\section*{Contact limit of vacuum polarisation and the shift of S levels}

A photon exchanged between a nucleus and an electron can turn into a virtual fermion--antifermion pair, which then recombines into a photon. This process is called vacuum polarisation, and the closed path of the pair in a Feynman diagram is called a loop. The loop adds a short-range attraction to the Coulomb potential. We derive that attraction from the Feynman rules, reduce it to a delta function at the nucleus, and calculate how far it moves the levels of a one-electron atom.

\subsection*{Premises and conventions}

We set $\hbar=c=\varepsilon_0=1$, so that the elementary charge $e$ and the fine-structure constant $\alpha$ are related by $e^2=4\pi\alpha$. A mass is then also an energy and an inverse length: $1/m$ stands for the reduced Compton wavelength $\hbar/(mc)$. The metric is $g^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, and repeated Greek indices are summed. A four-momentum $q=(q^0,\mathbf Q)$ has the square $q^2=(q^0)^2-Q^2$, where $Q=|\mathbf Q|$. The spatial Fourier transform is
\begin{equation}
\tilde V(\mathbf Q)=\int d^3r\,e^{-i\mathbf Q\cdot\mathbf r}\,V(\mathbf r),
\end{equation}
so that $1/r$ transforms into $4\pi/Q^2$ and $\delta^3(\mathbf r)$ into $1$.

Three masses enter: $m_e$ for the bound electron, $m_N$ for the nucleus, and $m$ for the particle in the loop. The premises are the following.

\begin{enumerate}
\item The loop particle is a Dirac fermion of mass $m>0$ and charge $\pm e$. Its effect on the photon propagator is kept to first order in $\alpha$, that is, to one loop. The shift we seek is the part of the level energy caused by this insertion.
\item The nucleus is a point charge $Ze$ with $Z\alpha\ll1$. The relative motion obeys the Schr\"odinger equation with the reduced mass $m_r=m_em_N/(m_e+m_N)$. The potential energy comes from photon exchange without energy transfer, $q^0=0$. Without the loop it is $V_0=-Z\alpha/r$, and the Bohr radius is $a=1/(Z\alpha m_r)$.
\item The added potential is treated in first-order perturbation theory.
\item The atom is large compared with the Compton wavelength of the loop particle:
\begin{equation}\label{eq:eta}
\eta\equiv\frac{1}{ma}=\frac{Z\alpha\,m_r}{m}\ll1 .
\end{equation}
\end{enumerate}

\subsection*{From the Feynman rules to one integral}

The Feynman rules assign a factor to each element of a diagram. A photon line of four-momentum $q$ gives the propagator $-ig_{\mu\nu}/(q^2+i0)$ in Feynman gauge. A fermion line of four-momentum $k$ gives $i(\gamma\cdot k+m)/(k^2-m^2+i0)$, where the Dirac matrices obey $\gamma^\mu\gamma^\nu+\gamma^\nu\gamma^\mu=2g^{\mu\nu}$. A vertex gives $\mp ie\gamma^\mu$; this sign drops out because the loop has two vertices. A closed fermion loop gives a factor $-1$, a trace over the Dirac matrices and an integral over the circulating momentum. The infinitesimal $i0$ fixes the side on which each pole is passed and is left implicit below.

In four dimensions the loop integrand falls as $1/k^2$ while the volume element grows as $k^3\,dk$, so the integral diverges. We define it by dimensional regularisation: it is evaluated in $d$ dimensions and continued analytically to $d=4-2\epsilon$. We keep $\mathrm{tr}\,1=4$ and supply a factor $\Lambda^{2\epsilon}$, with an arbitrary mass $\Lambda$, so that $e$ stays dimensionless. The two fermion lines carry $k$ and $k+q$, and the loop is
\begin{equation}\label{eq:loop}
i\Pi^{\mu\nu}(q)=-e^2\Lambda^{2\epsilon}\int\frac{d^dk}{(2\pi)^d}\,
\frac{\mathrm{tr}\left[\gamma^\mu(\gamma\cdot k+m)\gamma^\nu(\gamma\cdot(k+q)+m)\right]}
{(k^2-m^2)\,[(k+q)^2-m^2]} .
\end{equation}
The prefactor collects $-1$ from the loop, $-e^2$ from the vertices and $i^2$ from the fermion lines.

The trace of an odd number of Dirac matrices vanishes, and the anticommutation rule gives
\begin{equation}
\mathrm{tr}(\gamma^\mu\gamma^\nu)=4g^{\mu\nu},\qquad
\mathrm{tr}(\gamma^\mu\gamma^\rho\gamma^\nu\gamma^\sigma)
=4(g^{\mu\rho}g^{\nu\sigma}-g^{\mu\nu}g^{\rho\sigma}+g^{\mu\sigma}g^{\rho\nu}).
\end{equation}
The trace in \eqref{eq:loop} is therefore $4N^{\mu\nu}$, with
\begin{equation}
N^{\mu\nu}=k^\mu(k+q)^\nu+k^\nu(k+q)^\mu-g^{\mu\nu}\left[k\cdot(k+q)-m^2\right].
\end{equation}

Next we merge the two denominators with Feynman's identity,
\begin{equation}
\frac{1}{AB}=\int_0^1\frac{dx}{[(1-x)A+xB]^2}.
\end{equation}
With $A=k^2-m^2$ and $B=(k+q)^2-m^2$, completing the square turns the bracket into $p^2-\Delta$, where
\begin{equation}\label{eq:Delta}
p=k+xq,\qquad \Delta=m^2-x(1-x)q^2 .
\end{equation}
By premise 2, $q^2=-Q^2$, so $\Delta\ge m^2>0$.

We take $p$ as the integration variable and substitute $k=p-xq$ in the numerator. Terms linear in $p$ integrate to zero, since the denominator is even in $p$. By Lorentz symmetry, $p^\mu p^\nu$ can be replaced under the integral by $g^{\mu\nu}p^2/d$; contracting both with $g_{\mu\nu}$ fixes the factor $1/d$. What remains is
\begin{equation}\label{eq:num}
N^{\mu\nu}\to\Big(\frac2d-1\Big)g^{\mu\nu}p^2-2x(1-x)q^\mu q^\nu
+g^{\mu\nu}\left[m^2+x(1-x)q^2\right].
\end{equation}

\subsection*{Evaluating the regularised integral}

The poles in the complex $p^0$ plane lie just below the positive real axis and just above the negative one. The contour can thus be turned anticlockwise onto the imaginary axis without crossing a pole. This Wick rotation sets $p^0=ip_E^0$, so that $d^dp=i\,d^dp_E$ and $p^2=-p_E^2$, where $p_E$ is a Euclidean vector.

Two integrals are now needed, with $j=0$ and $j=1$. The unit sphere in $d$ dimensions has the area $2\pi^{d/2}/\Gamma(d/2)$, and the substitution $t=p_E^2/\Delta$ turns the radial integral into Euler's beta integral. Hence
\begin{equation}
J_j\equiv\int\frac{d^dp_E}{(2\pi)^d}\frac{p_E^{2j}}{(p_E^2+\Delta)^2}
=\frac{\Delta^{d/2+j-2}}{(4\pi)^{d/2}}\,
\frac{\Gamma(d/2+j)\,\Gamma(2-j-d/2)}{\Gamma(d/2)} .
\end{equation}
Both converge for $0<d<2$, and the right-hand side defines their continuation. Explicitly,
\begin{equation}
J_0=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}}\,\Delta^{d/2-2},\qquad
J_1=\frac d2\,\frac{\Gamma(1-d/2)}{(4\pi)^{d/2}}\,\Delta^{d/2-1}.
\end{equation}
The recurrence $z\Gamma(z)=\Gamma(z+1)$, taken at $z=1-d/2$, relates them:
\begin{equation}
\Big(1-\frac2d\Big)J_1=-\Delta\,J_0 .
\end{equation}

The first term of \eqref{eq:num} thus contributes $-\Delta\,g^{\mu\nu}J_0$. Together with the last term it gives $g^{\mu\nu}J_0$ the coefficient $-\Delta+m^2+x(1-x)q^2$, which by \eqref{eq:Delta} equals $2x(1-x)q^2$. The middle term carries the same factor $2x(1-x)$, and so
\begin{equation}\label{eq:trans}
\Pi^{\mu\nu}(q)=(q^2g^{\mu\nu}-q^\mu q^\nu)\,\Pi(q^2),\qquad
\Pi(q^2)=-8e^2\Lambda^{2\epsilon}\int_0^1dx\,x(1-x)\,J_0 .
\end{equation}
This form satisfies $q_\mu\Pi^{\mu\nu}=0$, the Ward identity that expresses charge conservation.

Now put $d=4-2\epsilon$ and $e^2=4\pi\alpha$:
\begin{equation}
\Pi(q^2)=-\frac{2\alpha}{\pi}\int_0^1dx\,x(1-x)\,\Gamma(\epsilon)
\Big(\frac{4\pi\Lambda^2}{\Delta}\Big)^{\epsilon}.
\end{equation}
With $\Gamma(\epsilon)=1/\epsilon-\gamma_E+O(\epsilon)$, where $\gamma_E$ is Euler's constant, this becomes
\begin{equation}\label{eq:pole}
\Pi(q^2)=-\frac{2\alpha}{\pi}\int_0^1dx\,x(1-x)
\left[\frac1\epsilon-\gamma_E+\ln\frac{4\pi\Lambda^2}{\Delta}\right]+O(\epsilon).
\end{equation}
Since $\int_0^1x(1-x)\,dx=1/6$, the divergent part is $-\alpha/(3\pi\epsilon)$. It does not depend on $q$.

\subsection*{Renormalising the charge}

Adding the loop, with a photon line on each side, to the free propagator gives
\begin{equation}
\frac{-ig_{\mu\nu}}{q^2}+\frac{-ig_{\mu\rho}}{q^2}\,i\Pi^{\rho\sigma}\,\frac{-ig_{\sigma\nu}}{q^2}
=\frac{-ig_{\mu\nu}}{q^2}\left[1+\Pi(q^2)\right]+\frac{iq_\mu q_\nu}{(q^2)^2}\,\Pi(q^2).
\end{equation}
Each end of this propagator is attached to a conserved current, whose contraction with $q$ vanishes. The last term therefore drops out, and the loop multiplies the exchange amplitude by $1+\Pi(q^2)$.

Let $e_0$ be the bare charge, the parameter of the theory before the loop is included. The amplitude is proportional to $e_0^2[1+\Pi(q^2)]/q^2$. We define the physical charge $e$ by Coulomb's law at large distance, which corresponds to $q^2\to0$:
\begin{equation}
e^2=e_0^2\,[1+\Pi(0)].
\end{equation}
Eliminating $e_0$ order by order at fixed $\epsilon$ gives
\begin{equation}
e_0^2\,[1+\Pi(q^2)]=e^2\,[1+\Pi(q^2)-\Pi(0)]+O(e^6).
\end{equation}
The difference between $e_0$ and $e$ inside the loop belongs to the $O(e^6)$ term, which justifies writing $e$ in \eqref{eq:loop}.

In the difference $\Pi(q^2)-\Pi(0)$ the pole, Euler's constant and the arbitrary mass $\Lambda$ of \eqref{eq:pole} all cancel. We can now let $\epsilon\to0$. At $q^2=-Q^2$ the finite remainder is
\begin{equation}\label{eq:P}
P(Q)\equiv\Pi(-Q^2)-\Pi(0)
=\frac{2\alpha}{\pi}\int_0^1dx\,x(1-x)\ln\left[1+x(1-x)\frac{Q^2}{m^2}\right].
\end{equation}
The Coulomb energy $-4\pi Z\alpha/Q^2$ is multiplied by $1+P(Q)$. In the language of electrostatics, the vacuum has the relative permittivity $1/[1+P(Q)]$, normalised to one at long wavelength. The added potential energy is
\begin{equation}\label{eq:dVQ}
\delta\tilde V(Q)=-\frac{4\pi Z\alpha}{Q^2}\,P(Q).
\end{equation}

\subsection*{The contact limit}

For $u\ge0$ the logarithm obeys $u-u^2/2\le\ln(1+u)\le u$. We apply this to \eqref{eq:P} with $u=x(1-x)Q^2/m^2$ and use
\begin{equation}
\int_0^1x^2(1-x)^2\,dx=\frac1{30},\qquad
\int_0^1x^3(1-x)^3\,dx=\frac1{140}.
\end{equation}
The result is a two-sided bound,
\begin{equation}
\frac{\alpha Q^2}{15\pi m^2}\left(1-\frac{3Q^2}{28m^2}\right)\le P(Q)\le\frac{\alpha Q^2}{15\pi m^2}.
\end{equation}
For $Q\ll m$, then, $P$ equals $\alpha Q^2/(15\pi m^2)$ up to a relative correction of order $Q^2/m^2$. Its factor $Q^2$ cancels the Coulomb denominator in \eqref{eq:dVQ}, leaving the constant $-4Z\alpha^2/(15m^2)$. A constant in wave-number space is a delta function in real space:
\begin{equation}\label{eq:contact}
\delta V_c(\mathbf r)=-\frac{4\alpha}{15}\,\frac{Z\alpha}{m^2}\,\delta^3(\mathbf r).
\end{equation}
This is the contact potential, so named because it acts where the electron and the nucleus coincide. Its negative sign means an added attraction.

\subsection*{The potential behind the delta function}

To find what the delta function stands for, we transform \eqref{eq:dVQ} without expanding it. Put $x=(1+v)/2$ in \eqref{eq:P}. Then $x(1-x)=(1-v^2)/4$, the integrand is even in $v$, and
\begin{equation}
P(Q)=\frac{\alpha}{2\pi}\int_0^1dv\,(1-v^2)\ln\left[1+\frac{(1-v^2)Q^2}{4m^2}\right].
\end{equation}
Integrate by parts, with $v-v^3/3$ as the antiderivative of $1-v^2$. The boundary terms vanish, because the antiderivative is zero at $v=0$ and the logarithm is zero at $v=1$. This leaves
\begin{equation}
P(Q)=\frac{\alpha Q^2}{\pi}\int_0^1\frac{w(v)\,dv}{4m^2+(1-v^2)Q^2},\qquad
w(v)=v^2\Big(1-\frac{v^2}{3}\Big).
\end{equation}
Inserting this in \eqref{eq:dVQ} gives
\begin{equation}
\delta\tilde V(Q)=-\frac{Z\alpha^2}{m^2}\int_0^1dv\,w(v)\,\frac{\kappa^2}{\kappa^2+Q^2},\qquad
\kappa=\frac{2m}{\sqrt{1-v^2}} .
\end{equation}

The fraction $\kappa^2/(\kappa^2+Q^2)$ is the transform of the decaying solution $Y_\kappa$ of the screened Poisson equation $(\kappa^2-\nabla^2)Y_\kappa=\kappa^2\delta^3(\mathbf r)$. We thus obtain the Uehling potential,
\begin{equation}\label{eq:uehling}
\delta V(r)=-\frac{Z\alpha^2}{m^2}\int_0^1dv\,w(v)\,Y_\kappa(r),\qquad
Y_\kappa(r)=\frac{\kappa^2e^{-\kappa r}}{4\pi r}.
\end{equation}
Since $w\ge0$, it is attractive at every distance. Since $\kappa\ge2m$, each of its components decays over a length of at most $1/(2m)$. The moments of a component are
\begin{equation}\label{eq:moments}
\int d^3r\,r^jY_\kappa(r)=\kappa^2\int_0^\infty dr\,r^{j+1}e^{-\kappa r}=\frac{(j+1)!}{\kappa^j}.
\end{equation}
The case $j=0$ shows that $Y_\kappa$ has unit volume integral, and $\int_0^1w\,dv=1/3-1/15=4/15$. The volume integral of \eqref{eq:uehling} is therefore the coefficient of the delta function in \eqref{eq:contact}. The contact limit keeps the integrated strength of the potential and shrinks its range to zero.

\subsection*{The shift of the levels}

The unperturbed states have principal quantum number $n$ and orbital quantum number $l$; those with $l=0$ are called S states and those with $l=1$ P states. Each is a normalised spherical harmonic times the Coulomb radial function
\begin{equation}\label{eq:radial}
R_{nl}(r)=\sqrt{\Big(\frac{2}{na}\Big)^3\frac{(n-l-1)!}{2n\,(n+l)!}}\;
\rho^{\,l}e^{-\rho/2}L_{n-l-1}^{2l+1}(\rho),\qquad \rho=\frac{2r}{na}.
\end{equation}
The Laguerre polynomials are normalised so that $L_k^b(0)=(k+b)!/(k!\,b!)$.

A spherically symmetric perturbation does not connect different spherical harmonics. It is therefore diagonal among the degenerate states of one shell $n$, and by premise 3 each shift is an expectation value:
\begin{equation}\label{eq:shift}
\delta E_{nl}=\int d^3r\,f_{nl}(r)\,\delta V(r),\qquad f_{nl}=\frac{R_{nl}^2}{4\pi}.
\end{equation}
Here $f_{nl}$ is the probability density averaged over directions.

The contact potential picks out $f_{nl}(0)$. For $l>0$ this vanishes because of the factor $\rho^l$. For $l=0$ the square of the normalisation factor is $4/(n^5a^3)$ and $L_{n-1}^1(0)=n$, so
\begin{equation}\label{eq:origin}
f_{n0}(0)=\frac{1}{\pi n^3a^3}=\frac{(Z\alpha m_r)^3}{\pi n^3}.
\end{equation}
Multiplying by the coefficient in \eqref{eq:contact} gives the shift in the contact limit:
\begin{equation}\label{eq:result}
\delta E^{c}_{nl}=-\frac{4\alpha\,(Z\alpha)^4}{15\pi n^3}\;m\Big(\frac{m_r}{m}\Big)^3\,\delta_{l0}.
\end{equation}
The Kronecker symbol $\delta_{l0}$ is one for $l=0$ and zero otherwise. S levels move down in proportion to $1/n^3$, and levels with $l>0$ are unshifted at this order. The masses have separate roles: $m_r^3$ comes from the density at the nucleus, and $1/m^2$ from the loop.

\subsection*{The error of the contact limit}

We now use the full potential \eqref{eq:uehling} in \eqref{eq:shift} to show that premise 4 controls the replacement by a delta function. For an S state, $L_{n-1}^1(\rho)=n[1-(n-1)\rho/2+\dots]$. Multiplied by $e^{-\rho/2}$, this gives $R_{n0}(r)=R_{n0}(0)[1-r/a+\dots]$, and hence
\begin{equation}\label{eq:taylor}
f_{n0}(r)=f_{n0}(0)\left[1-\frac{2r}{a}+b_n(r)\right],\qquad |b_n(r)|\le C_n\frac{r^2}{a^2}.
\end{equation}
The bound, with a constant $C_n$ fixed by $n$, follows from Taylor's theorem: a polynomial times a decaying exponential has a bounded second derivative for $r\ge0$.

By \eqref{eq:moments}, the linear term averages over $Y_\kappa$ to $-4/(\kappa a)=-2\eta\sqrt{1-v^2}$. The remainder averages to at most $6C_n/(\kappa a)^2\le3C_n\eta^2/2$ in magnitude. The integral over $v$ requires
\begin{equation}
\int_0^1w(v)\sqrt{1-v^2}\,dv=\frac{\pi}{16}-\frac13\cdot\frac{\pi}{32}=\frac{5\pi}{96}.
\end{equation}
Dividing by the total weight $4/15$ and multiplying by $-2\eta$, we find
\begin{equation}\label{eq:corr}
\delta E_{n0}=\delta E^c_{n0}\left[1-\frac{25\pi}{64}\,\eta+O(\eta^2)\right].
\end{equation}
The first correction reduces the magnitude of the shift, because the density falls off across the range of the potential.

For the 2S state the radial integral can be done without expansion. From \eqref{eq:radial}, $f_{20}(r)=f_{20}(0)(1-r/2a)^2e^{-r/a}$. With $y=1/(\kappa a)=\eta\sqrt{1-v^2}/2$, the three terms of the square average over $Y_\kappa$ to
\begin{equation}
\frac{1}{(1+y)^2}-\frac{2y}{(1+y)^3}+\frac{3y^2}{2(1+y)^4}=\frac{1+y^2/2}{(1+y)^4},
\end{equation}
so that
\begin{equation}\label{eq:full}
\delta E_{20}=\delta E^c_{20}\;\frac{15}{4}\int_0^1dv\,w(v)\,\frac{1+y^2/2}{(1+y)^4}.
\end{equation}

For $l>0$, \eqref{eq:radial} shows that $f_{nl}$ is bounded by a constant times $a^{-3}(r/a)^{2l}$. The moment $j=2l$ in \eqref{eq:moments} then makes the shift of order $\eta^{2l}$ relative to that of the S level of the same shell. For the 2P state, $f_{21}=r^2e^{-r/a}/(96\pi a^5)$. Replacing the exponential by its upper bound, one, and using $\int_0^1w(v)(1-v^2)\,dv=4/35$ gives
\begin{equation}\label{eq:pbound}
|\delta E_{21}|\le\frac{Z\alpha^2}{560\pi m^4a^5}=\frac{3}{56}\,\eta^2\,|\delta E^c_{20}| .
\end{equation}
Under premises 1 to 3, the result \eqref{eq:result} is thus the leading term for small $\eta$, with the corrections given by \eqref{eq:corr} and \eqref{eq:pbound}.

\subsection*{Numerical illustration: the muon loop in ordinary hydrogen}

Take $Z=1$ and a point nucleus with the proton mass. For the loop particle take a model muon with the assumed mass $m_\mu=207\,m_e$; the muon-loop figures below are those of this model. The bound particle is still the electron, so $m_r=0.999456\,m_e$ and $a=52.9$~pm whichever particle runs in the loop.

The longest decay length in the muon-loop potential is $\hbar/(2m_\mu c)=0.933$~fm. The parameter $\eta$ of \eqref{eq:eta} is $35.2$ parts per million for the muon loop and $0.729$ per cent for the electron loop, so premise 4 holds for both.

Restoring $c$ in \eqref{eq:result} and dividing by Planck's constant $h$ expresses the shift of an S level as a frequency:
\begin{equation}\label{eq:freq}
\frac{\delta E^c_{n0}}{h}=-\frac{4\alpha\,(Z\alpha)^4}{15\pi n^3}\,
\frac{m_rc^2}{h}\Big(\frac{m_r}{m}\Big)^2 .
\end{equation}
The two loops act on the same wave function and differ through the factor $1/m^2$, so
\begin{equation}
\frac{\delta E^c_{n0}(\mbox{muon loop})}{\delta E^c_{n0}(\mbox{electron loop})}
=\Big(\frac{m_e}{m_\mu}\Big)^2 .
\end{equation}
The muon-loop shift is smaller by the factor $42849$. Evaluating \eqref{eq:freq} with $m=m_e$ and with $m=m_\mu$ gives the following shifts.

\begin{center}
\begin{tabular}{lrr}
\hline
Level & Electron loop (MHz) & Muon loop (kHz) \\
\hline
1S & $-217$ & $-5.06$ \\
2S & $-27.1$ & $-0.632$ \\
3S & $-8.03$ & $-0.187$ \\
\hline
\end{tabular}
\end{center}

For the muon loop, the linear term of \eqref{eq:corr} reduces the magnitude of each entry by $43.2$ parts per million. Numerical integration of \eqref{eq:full} gives a reduction of $43.2$ parts per million for 2S, in agreement. For the electron loop the linear term is $0.895$ per cent. By \eqref{eq:pbound}, the muon loop moves the 2P level by less than one microhertz.

How small must $\eta$ be for the contact limit to hold? The plot shows the fraction by which the full 2S shift \eqref{eq:full} falls short of its contact value, a function of $\eta$ alone, together with the linear term of \eqref{eq:corr}. Both loops in hydrogen lie where the curves coincide and the error is proportional to $\eta$, the electron loop just below one per cent; as $\eta$ approaches and passes one, the linear term overestimates the reduction, and the full result levels off towards one because only a small part of the contact shift remains.

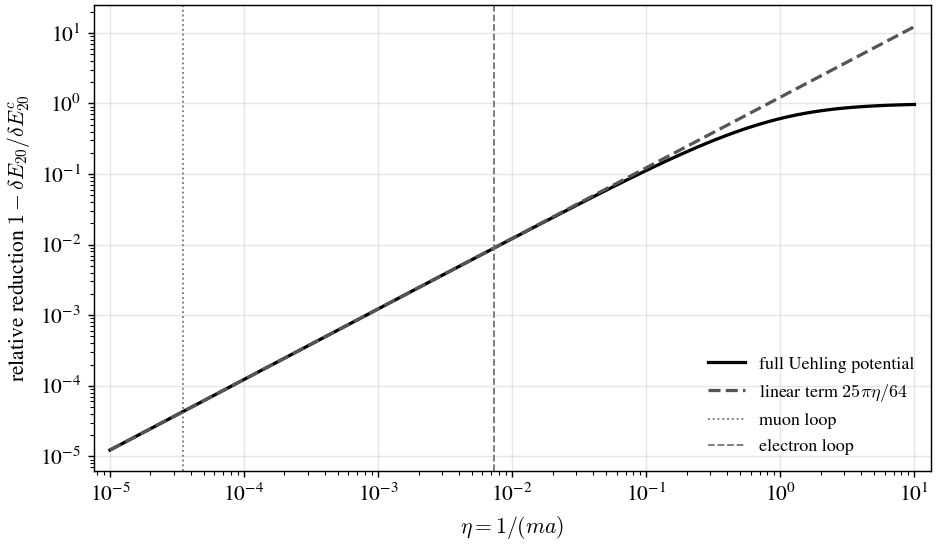

The 1S level drops eight times as far as the 2S level, so the model muon loop widens the 1S--2S interval by $4.42$~kHz. It lowers the 2S level relative to the 2P level by $632$~Hz, compared with $27.1$~MHz for the electron loop.